# Stiffening law of the spherical bowl before bifurcation

A stressed film bends a free wafer into a spherical bowl. A flat disk cannot take this shape without stretching its midplane, and the energy of that stretching holds the curvature below the value given by linear theory. In the uniform-curvature von Kármán model, a disk of radius $R$, thickness $h$ and Poisson ratio $\nu$ takes the curvature $k$ that solves

$$k_0=k\left[1+\frac{(1-\nu)R^4k^2}{16h^2}\right],$$

where $k_0$ is the linear Stoney curvature. We derive this law, find the load up to which the bowl is stable, and evaluate both for a model of a GaAs wafer with a compressive oxide.

## Premises and conventions

The unloaded wafer occupies $r=\sqrt{x^2+y^2}\le R$ and $-h/2\le z\le h/2$, with $h\ll R$. A film of thickness $t$ covers the face $z=+h/2$. A point of the midplane moves by $u_x,u_y$ in the plane and by $w$ along $+z$. The indices $i,j$ run over $x,y$, repeated indices are summed, and $I$ is the two-dimensional unit tensor. Tensile stress is positive.

1. **Wafer.** The wafer is homogeneous, isotropic, linearly elastic and in plane stress. Its Young's modulus is $E$, its Poisson ratio lies in $0\le\nu<1/2$, and its biaxial modulus is $M=E/(1-\nu)$.
2. **Kinematics.** Normals to the midplane stay straight and normal to it. Strains and slopes are small. The strain is linear in the in-plane displacements and keeps the terms quadratic in the slopes of $w$ (von Kármán kinematics).
3. **Film.** The film is bonded to the wafer, has $t\ll h$, and carries a uniform stress $\sigma_f$ that is the same in all in-plane directions. Its own stiffness is left out, so its force per unit length $f=\sigma_f t$ keeps its flat-wafer value as the wafer deforms.
4. **Free disk.** There are no support forces, no weight and no loads on the rim.
5. **Uniform curvature.** The deflection is restricted to $w=\tfrac12(k_1x^2+k_2y^2)$, with constant principal curvatures $k_1,k_2$ and with the axes along the principal directions. The in-plane displacements are unrestricted. An equilibrium is a stationary point of the energy within this family, and it is stable if it is a minimum.

The spherical bowl is the case $k_1=k_2=k$, for which $w=kr^2/2$. Its **bow** is the height of the rim above the centre,

$$b=w(R)-w(0)=\tfrac12kR^2 .$$

For $k>0$ the film lies on the concave face, and for $k<0$ on the convex face. We call the shape a bowl for either sign.

## Step 1: The energy of wafer and film

By premise 2, the strain at height $z$ is $\varepsilon_{ij}-z\kappa_{ij}$, where the midplane strain and the curvature tensor are

$$\varepsilon_{ij}=\tfrac12\left(\partial_iu_j+\partial_ju_i+\partial_iw\,\partial_jw\right),\qquad \kappa_{ij}=\partial_i\partial_jw . \tag{1}$$

By Hooke's law in plane stress, a strain $a_{ij}$ stores the energy per unit volume

$$Q(a)=\frac{E}{2(1-\nu^2)}\left[a_{xx}^2+a_{yy}^2+2\nu a_{xx}a_{yy}+2(1-\nu)a_{xy}^2\right]. \tag{2}$$

Since $|\nu|<1$, this quadratic form is positive for every nonzero strain.

We integrate $Q(\varepsilon-z\kappa)$ over the thickness. The term linear in $z$ integrates to zero, and the integral of $z^2$ is $h^3/12$. The wafer therefore stores $hQ(\varepsilon)+(h^3/12)Q(\kappa)$ per unit area.

The film follows the strain of the face $z=h/2$. By premise 3 its force is constant, so its energy per unit area changes by $f$ times the trace of that strain. The total energy per unit area, measured from the flat state, is

$$W=hQ(\varepsilon)+\frac{h^3}{12}Q(\kappa)+f\left(\operatorname{tr}\varepsilon-\frac h2\operatorname{tr}\kappa\right). \tag{3}$$

The film terms can be absorbed by completing squares. For any number $c$, expansion of (2) gives

$$Q(a-cI)=Q(a)-Mc\operatorname{tr}a+Mc^2 .$$

The term $f\operatorname{tr}\varepsilon$ is reproduced by the choice $c=\varepsilon_0$ with $-Mh\varepsilon_0=f$. The term $-(fh/2)\operatorname{tr}\kappa$ is reproduced by $c=k_0$ with $Mh^3k_0/12=fh/2$. Thus

$$\varepsilon_0=-\frac{f}{Mh},\qquad k_0=\frac{6f}{Mh^2}=\frac{6(1-\nu)\sigma_ft}{Eh^2}. \tag{4}$$

The remainder, $-Mh\varepsilon_0^2-Mh^3k_0^2/12$, does not depend on the displacements, and we drop it. The energy of the disk becomes the sum of a membrane part and a bending part:

$$U=U_m+U_b,\qquad U_m=\int hQ(\varepsilon-\varepsilon_0I)\,dA,\qquad U_b=\int\frac{h^3}{12}Q(\kappa-k_0I)\,dA . \tag{5}$$

Neither part can be negative.

## Step 2: The linear limit and the need to stretch

Linear plate theory omits the products of slopes in (1). Both parts of (5) can then be made zero at once, by $u_x=\varepsilon_0x$, $u_y=\varepsilon_0y$ and $w=k_0r^2/2$. This identifies $k_0$ as the Stoney curvature. By (4), a tensile film gives $k_0>0$ and a compressive film gives $k_0<0$.

With the slope terms kept, the midplane strains of the bowl are

$$\begin{aligned}\varepsilon_{xx}&=\partial_xu_x+\tfrac12k^2x^2,\\ \varepsilon_{yy}&=\partial_yu_y+\tfrac12k^2y^2,\\ 2\varepsilon_{xy}&=\partial_yu_x+\partial_xu_y+k^2xy .\end{aligned} \tag{6}$$

We differentiate the first line twice in $y$ and the second twice in $x$, add them, and subtract the mixed derivative of the third. The displacements cancel, leaving

$$\partial_y^2\varepsilon_{xx}+\partial_x^2\varepsilon_{yy}-2\,\partial_x\partial_y\varepsilon_{xy}=-k^2 . \tag{7}$$

A uniform strain makes the left side zero. For $k\ne0$, therefore, no in-plane displacement can produce $\varepsilon=\varepsilon_0I$ throughout the disk, and $U_m$ is positive. The bending part favours $k=k_0$, whereas the membrane part favours $k=0$. To find the balance, we first minimise $U_m$ over the in-plane displacements at fixed $k$, and then minimise the total over $k$.

## Step 3: In-plane equilibrium at fixed curvature

Write $e=\varepsilon-\varepsilon_0I$ and define the membrane force per unit length,

$$N_{ij}=\frac{Eh}{1-\nu^2}\left[(1-\nu)e_{ij}+\nu\,\delta_{ij}\operatorname{tr}e\right], \tag{8}$$

where $\delta_{ij}$ are the components of $I$. The part of (8) that comes from $\varepsilon_0$ is $-Mh\varepsilon_0\delta_{ij}=f\delta_{ij}$. Hence $N_{ij}$ is the force carried by wafer and film together.

Add an arbitrary field $v_i$ to the in-plane displacement, and let $\eta_{ij}=\tfrac12(\partial_iv_j+\partial_jv_i)$ be its strain. Because $Q$ is quadratic, the membrane energy changes by

$$\Delta U_m=\int N_{ij}\,\partial_jv_i\,dA+\int hQ(\eta)\,dA .$$

By the divergence theorem, the first integral vanishes for every $v_i$ if

$$\partial_jN_{ij}=0\ \text{ in the disk},\qquad N_{ij}n_j=0\ \text{ on the rim}, \tag{9}$$

where $n_j$ is the outward normal. The second integral cannot be negative. Any displacement that satisfies (9) thus gives the least membrane energy among all in-plane displacements, axisymmetric or not, and it is enough to find one.

We try a radial displacement $u(r)$. In polar coordinates $(r,\theta)$ there is then no shear, and with a prime for $d/dr$,

$$e_r=u'+\tfrac12k^2r^2-\varepsilon_0,\qquad e_\theta=\frac ur-\varepsilon_0,$$

$$N_r=\frac{Eh}{1-\nu^2}(e_r+\nu e_\theta),\qquad N_\theta=\frac{Eh}{1-\nu^2}(e_\theta+\nu e_r).$$

The azimuthal part of (9) is satisfied identically. The radial part reads

$$N_r'+\frac{N_r-N_\theta}{r}=0,\qquad N_r(R)=0 . \tag{10}$$

After division by $Eh/(1-\nu^2)$, the two terms of the differential equation are

$$u''+k^2r+\nu\left(\frac{u'}{r}-\frac{u}{r^2}\right)\qquad\text{and}\qquad(1-\nu)\left(\frac{u'}{r}-\frac{u}{r^2}+\frac{k^2r}{2}\right).$$

Setting their sum to zero gives

$$u''+\frac{u'}{r}-\frac{u}{r^2}=-\frac{3-\nu}{2}\,k^2r . \tag{11}$$

The left side turns $r^3$ into $8r$, so $-(3-\nu)k^2r^3/16$ is a particular solution. The homogeneous solutions are $r$ and $1/r$, and the second is excluded because the displacement is finite at the centre. With a constant $B$ still to be fixed,

$$u=(\varepsilon_0+B)\,r-\frac{3-\nu}{16}k^2r^3 .$$

For this displacement,

$$e_r+\nu e_\theta=(1+\nu)B+\frac{8-(3+\nu)(3-\nu)}{16}k^2r^2=(1+\nu)\left[B-\frac{1-\nu}{16}k^2r^2\right].$$

The rim condition $N_r(R)=0$ requires $B=(1-\nu)k^2R^2/16$. The displacement is therefore

$$u=\varepsilon_0r+\frac{k^2r}{16}\left[(1-\nu)R^2-(3-\nu)r^2\right], \tag{12}$$

and the strains are

$$e_r=\frac{k^2}{16}\left[(1-\nu)R^2-(1-3\nu)r^2\right],\qquad e_\theta=\frac{k^2}{16}\left[(1-\nu)R^2-(3-\nu)r^2\right].$$

Inserting them in the membrane forces gives

$$N_r=\frac{Ehk^2}{16}\left(R^2-r^2\right),\qquad N_\theta=\frac{Ehk^2}{16}\left(R^2-3r^2\right). \tag{13}$$

The centre of the disk is in net tension. The hoop force changes sign at $r=R/\sqrt3$ and is compressive from there to the rim. Since (13) contains $k^2$, this pattern is the same for tensile and compressive films.

## Step 4: The membrane energy

Inverting Hooke's law gives $e_r=(N_r-\nu N_\theta)/Eh$ and $e_\theta=(N_\theta-\nu N_r)/Eh$. The membrane energy per unit area is then

$$hQ(e)=\tfrac12\left(N_re_r+N_\theta e_\theta\right)=\frac{N_r^2+N_\theta^2-2\nu N_rN_\theta}{2Eh}.$$

We insert (13) and put $s=r^2/R^2$, so that $dA=\pi R^2\,ds$:

$$U_m=\frac{\pi EhR^6k^4}{512}\int_0^1\left[(1-s)^2+(1-3s)^2-2\nu(1-s)(1-3s)\right]ds .$$

The three integrals are

$$\int_0^1(1-s)^2ds=\frac13,\qquad\int_0^1(1-3s)^2ds=1,\qquad\int_0^1(1-s)(1-3s)\,ds=0 .$$

The term containing $\nu$ drops out, and the other two add to $4/3$:

$$U_m=\frac{\pi EhR^6}{384}\,k^4 . \tag{14}$$

## Step 5: The stiffening law

For the bowl, $\kappa-k_0I=(k-k_0)I$, and (2) gives $Q=M(k-k_0)^2$. Adding the bending part of (5) to (14), we obtain the energy as a function of the curvature alone:

$$U(k)=\frac{\pi R^2Eh^3}{12(1-\nu)}(k-k_0)^2+\frac{\pi EhR^6}{384}\,k^4 . \tag{15}$$

It is stationary when

$$\frac{dU}{dk}=\frac{\pi R^2Eh^3}{6(1-\nu)}(k-k_0)+\frac{\pi EhR^6}{96}\,k^3=0 .$$

Division by the coefficient of $k-k_0$ gives the stiffening law:

$$\boxed{\,k_0=k\left[1+\frac{(1-\nu)R^4k^2}{16h^2}\right]\,} \tag{16}$$

Young's modulus has cancelled from the bracket, because both energies are proportional to it. It enters the law through $k_0$.

We define the reduced curvature and the reduced load,

$$q=\frac{R^2k}{4h}=\frac{b}{2h},\qquad q_0=\frac{R^2k_0}{4h}=\frac{3R^2f}{2Mh^3}. \tag{17}$$

In these variables the law reads

$$q_0=q\left[1+(1-\nu)q^2\right],\qquad\text{or}\qquad\frac{k_0}{k}=1+\frac{1-\nu}{4}\left(\frac bh\right)^2 . \tag{18}$$

The departure from Stoney's formula is thus set by the bow measured in wafer thicknesses. It can be of order one while the rim slope $kR=2b/R$ is small, because $h\ll R$.

## Step 6: Solving and using the law

**The wafer stiffens.** From (18),

$$\frac{dq_0}{dq}=1+3(1-\nu)q^2\ge1 .$$

The load is an odd, strictly increasing and unbounded function of the curvature, so each load has one real solution. That solution has the sign of $k_0$ and satisfies $|k|<|k_0|$ for any nonzero load. The derivative grows with $|q|$: each further increment of curvature takes a larger increment of film force.

**Curvature from a known film force.** Substitute $q=2\sinh\varphi/\sqrt{3(1-\nu)}$ in (18). The identity $\sinh3\varphi=3\sinh\varphi+4\sinh^3\varphi$ turns the cubic into $\sinh3\varphi=\tfrac32\sqrt{3(1-\nu)}\,q_0$. Hence

$$q=\frac{2}{\sqrt{3(1-\nu)}}\,\sinh\left[\frac13\operatorname{arsinh}\left(\frac32\sqrt{3(1-\nu)}\;q_0\right)\right]. \tag{19}$$

For small loads, repeated substitution in $q=q_0-(1-\nu)q^3$ gives

$$q=q_0-(1-\nu)q_0^3+3(1-\nu)^2q_0^5-\dots,$$

whose first term is Stoney's result.

**Film stress from a known curvature.** Combining (4) and (16),

$$\sigma_f=\sigma_{\mathrm{app}}\left[1+\frac{1-\nu}{4}\left(\frac bh\right)^2\right],\qquad\sigma_{\mathrm{app}}=\frac{Mh^2k}{6t}. \tag{20}$$

Here $\sigma_{\mathrm{app}}$ is the apparent stress obtained by putting the actual curvature into Stoney's formula. It falls short of the film stress in magnitude by the fraction $1-k/k_0$.

## Step 7: The range in which the bowl is stable

Equation (16) makes the energy stationary among spherical shapes. To test stability we allow $k_1\ne k_2$, as premise 5 permits. The slope terms in $\varepsilon_{xx}$, $\varepsilon_{yy}$ and $2\varepsilon_{xy}$ are now $k_1^2x^2/2$, $k_2^2y^2/2$ and $Kxy$, where $K=k_1k_2$ is the Gaussian curvature. We change the unknown displacements by writing

$$u_x=\tilde u_x-\frac{k_1^2-K}{6}x^3,\qquad u_y=\tilde u_y-\frac{k_2^2-K}{6}y^3 .$$

The added terms contribute no shear, and the strains become

$$\begin{aligned}\varepsilon_{xx}&=\partial_x\tilde u_x+\tfrac12Kx^2,\\ \varepsilon_{yy}&=\partial_y\tilde u_y+\tfrac12Ky^2,\\ 2\varepsilon_{xy}&=\partial_y\tilde u_x+\partial_x\tilde u_y+Kxy .\end{aligned}$$

These are the strains (6) with $k^2$ replaced by $K$. The algebra of Steps 3 and 4 does not depend on the sign of that parameter, so the least membrane energy is (14) with $k^4$ replaced by $K^2$. With the bending part from (2) and (5), the total is

$$U=\frac{\pi R^2Eh^3}{24(1-\nu^2)}\left[(k_1-k_0)^2+(k_2-k_0)^2+2\nu(k_1-k_0)(k_2-k_0)\right]+\frac{\pi EhR^6}{384}k_1^2k_2^2 . \tag{21}$$

Introduce the reduced mean curvature $m$ and the reduced asymmetry $d$ by

$$k_1=\frac{4h}{R^2}(m+d),\qquad k_2=\frac{4h}{R^2}(m-d).$$

Then, with $U_*=4\pi Eh^5/[3(1-\nu^2)R^2]$,

$$\frac{U}{U_*}=(1+\nu)(m-q_0)^2+(1-\nu)d^2+\frac{1-\nu^2}{2}\left(m^2-d^2\right)^2 . \tag{22}$$

Setting the derivatives with respect to $m$ and $d$ to zero gives

$$q_0=m\left[1+(1-\nu)(m^2-d^2)\right],\qquad d\left[1-(1+\nu)(m^2-d^2)\right]=0 . \tag{23}$$

**The spherical branch.** For $d=0$ the second equation is satisfied, and the first is (18) with $m=q$. On this branch the mixed second derivative of (22) vanishes, and the other two are

$$\frac{1}{U_*}\frac{\partial^2U}{\partial m^2}=2(1+\nu)\left[1+3(1-\nu)q^2\right],\qquad\frac{1}{U_*}\frac{\partial^2U}{\partial d^2}=2(1-\nu)\left[1-(1+\nu)q^2\right].$$

The first is positive at every load. The second changes sign at $|q|=q_c$, and (18) gives the corresponding load $q_{0c}$:

$$q_c=\frac{1}{\sqrt{1+\nu}},\qquad q_{0c}=q_c\left(1+\frac{1-\nu}{1+\nu}\right)=\frac{2}{(1+\nu)^{3/2}} . \tag{24}$$

The bowl is a minimum of the energy for $|q_0|<q_{0c}$ and a saddle point for $|q_0|>q_{0c}$.

**The non-spherical branches.** For $d\ne0$, the second of equations (23) requires $m^2-d^2=1/(1+\nu)$. The first then gives $m=(1+\nu)q_0/2$, so that

$$d^2=\frac{(1+\nu)^2}{4}\left(q_0^2-q_{0c}^2\right).$$

These solutions exist for $|q_0|>q_{0c}$ and meet the spherical branch at $|q_0|=q_{0c}$, which is the bifurcation. Below that load the bowl is the single stationary point of (22). Since (22) grows without bound in every direction of the $(m,d)$ plane, the bowl is then the state of lowest energy among all shapes of uniform curvature.

**Range of the law.** Under premises 1 to 5, equation (16) describes the stable shape for $|q_0|<q_{0c}$. By (17), this is a bound on the film force at a given thickness, or a bound on the thickness at a given film force:

$$|f|<f_c=\frac{4Mh^3}{3(1+\nu)^{3/2}R^2},\qquad h>h_c=\left[\frac{3(1+\nu)^{3/2}R^2|f|}{4M}\right]^{1/3}. \tag{25}$$

For a nonzero load within this range, (18) and (24) give

$$|b|<\frac{2h}{\sqrt{1+\nu}},\qquad\frac{1+\nu}{2}<\frac{k}{k_0}<1 . \tag{26}$$

The rim slope $|k|R=2|b|/R$ stays below $4h/R$. For $h\ll R$, the small slopes of premise 2 thus hold over the whole range.

## Numerical illustration: a GaAs wafer with a compressive oxide

Take a wafer of diameter 100 mm and thickness 0.2 mm, with 1000 nm of oxide on one face. We represent the GaAs by a model isotropic solid with an assumed Young's modulus of 85 GPa and an assumed Poisson ratio of 0.3. The oxide has an assumed stress of −300 MPa. All the results below belong to this model system.

**Load.** The biaxial modulus is 121 GPa and the film force is −300 N/m. Equation (4) gives a Stoney curvature of −0.371 m⁻¹, and (17) gives a reduced load $q_0$ of −1.16.

**Stability.** By (24), the critical load $q_{0c}$ is 1.35. The magnitude of the load is 86 % of this value, so the bowl is stable and the stiffening law applies.

The plot below shows the magnitude of the reduced curvature against that of the reduced load for $\nu$ = 0.3, with the model wafer marked at $|q_0|$ = 1.16. The bowl of (19) falls progressively below Stoney's line as the load grows. Beyond $q_{0c}$ the bowl is a saddle point, and the principal curvatures of the stable shape separate into $|m|+|d|$, which rises, and $|m|-|d|$, which falls.

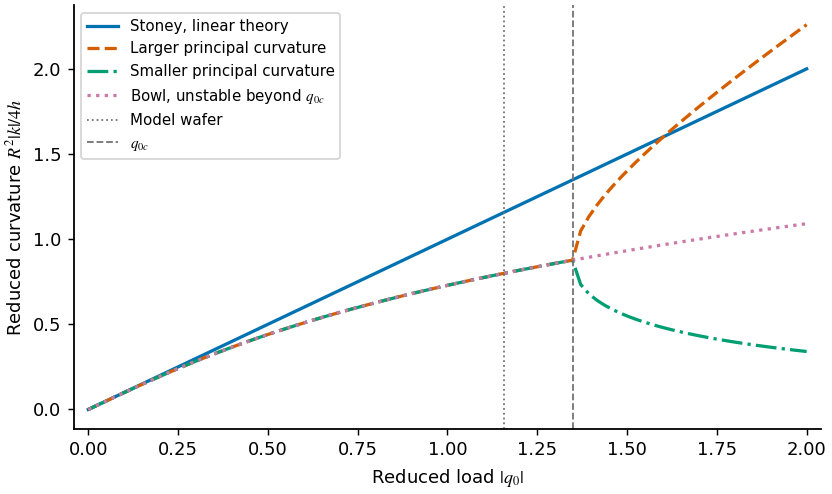

**Shape.** Equation (19) gives a reduced curvature $q$ of −0.800, for which the bracket in (16) equals 1.45. The curvature is negative, so the oxide lies on the convex face.

| Quantity | Linear theory | Stiffening law |
|---|---|---|
| Curvature (m⁻¹) | −0.371 | −0.256 |
| Radius of curvature (m) | 2.70 | 3.91 |
| Bow (mm) | −0.463 | −0.320 |
| Magnitude of bow divided by $h$ | 2.32 | 1.60 |

The bow exceeds the wafer thickness, while the rim slope has a magnitude of 0.0128. By (13), the membrane force is 174 N/m at the centre, and the hoop force at the rim is −348 N/m.

**Inferred stress.** Putting the curvature of the bowl into Stoney's formula gives an apparent stress of −207 MPa, which is 31 % too small in magnitude. Multiplying by the bracket in (20) restores the film stress of −300 MPa.

**Margin to bifurcation.** By (25), the bowl of this model wafer loses stability if the compressive stress of the oxide reaches a magnitude of 350 MPa at the given thicknesses, or if the wafer is thinned to 0.190 mm at the given film force.